# Why a contact resonance vanishes from the slope signal

Consider a uniform lever, clamped at one end, with a point tip and the laser spot at the other. The tip is coupled to an oscillating surface by a linear spring $k^*$. The detector measures the end slope $w'$ and, calibrated statically, reports $\tfrac23L_0w'$ as displacement, where $L_0$ is the lever length. The curves are exact solutions of this beam model.

**1. The lever alone fixes the ratio of slope to displacement.** At a given frequency, the beam equation leaves four constants. The clamp removes two and the torque-free end a third. Only an overall amplitude remains for the contact to set. One function of frequency, independent of $k^*$, therefore converts every curve in (a) into its partner in (b). The crossings show this: wherever two curves meet in (a), the same two meet in (b), directly across at the same frequency.

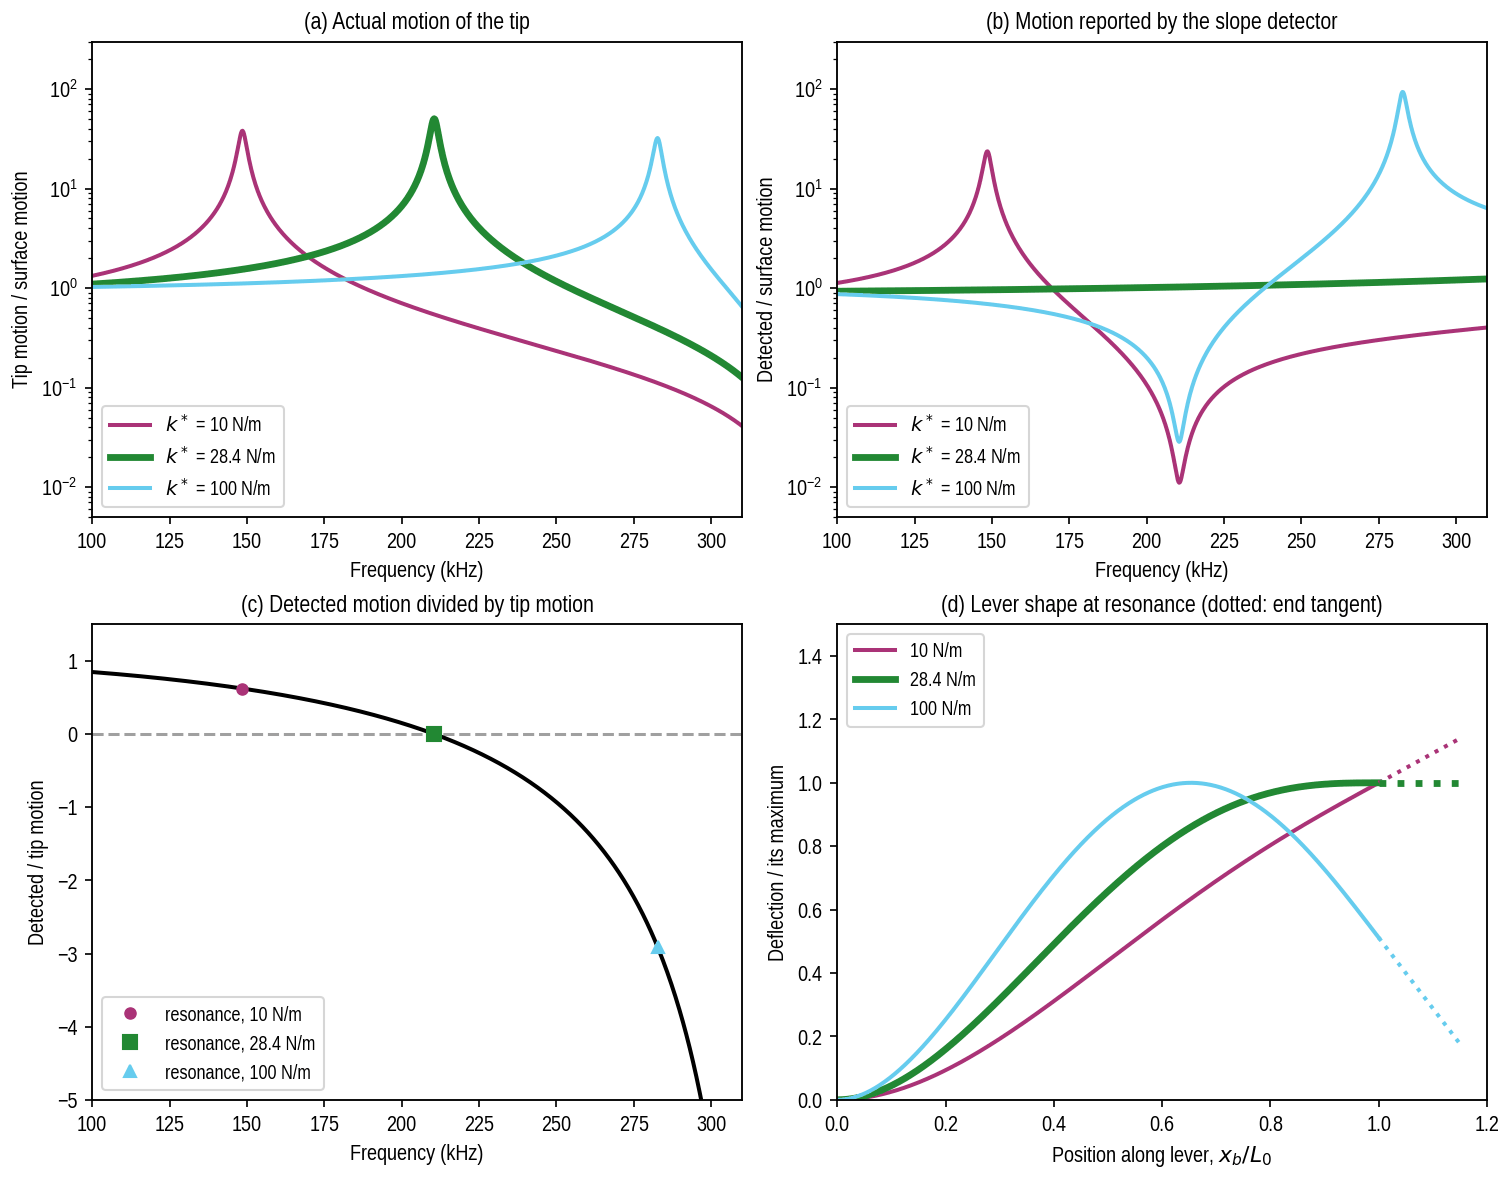

**2. That ratio has a zero.** Panel (c) shows it without damping. As frequency rises, the lever's distributed inertia makes its interior bulge relative to its end, and the end tangent tips over, as the dotted lines in (d) show. The end slope is proportional to $\sin\kappa\sinh\kappa$, where $\kappa$ is the flexural wavenumber times $L_0$. It first vanishes at $\kappa=\pi$. Since frequency scales as $\kappa^2$ and the free lever resonates at 75 kHz with $\kappa=1.875$, the zero lies at $75(\pi/1.875)^2\approx211$ kHz. Both thin curves in (b) have their minimum there, although their resonances lie on opposite sides.

**3. The contact moves the pole, not the zero.** Stiffening the spring drives the resonance upward through this fixed frequency. The two coincide when

$$\frac{k^*}{k}=\frac{\pi^3}{3}\tanh\frac{\pi}{2}\approx9.48,$$

where $k=3$ N/m is the lever's static stiffness. This is the green case. Its tip resonance is the tallest in (a), yet (b) has no peak: the mode moves the end without tilting it. The smooth response that remains comes from the other modes.

Beyond the coincidence the signal returns with its sign reversed. Take the light-blue peak in (a), about 32, and multiply it by the magnitude at the triangle in (c): the product is the peak height in (b). The detector now exaggerates the tip motion and reports it in antiphase, which the logarithmic axis of (b) conceals.

**4. The cancellation survives damping because of where the loss sits.** Here the damping is viscous and uniform along the lever, so it enters only through $\kappa$. Pole and zero move off the real frequency axis together and still cancel. The thin curves, with no pole at that place, keep a finite minimum. If all the loss were in the contact instead, the zero would stay on the real axis while the pole left it. The green curve would then show a notch at the very frequency where it now passes smoothly.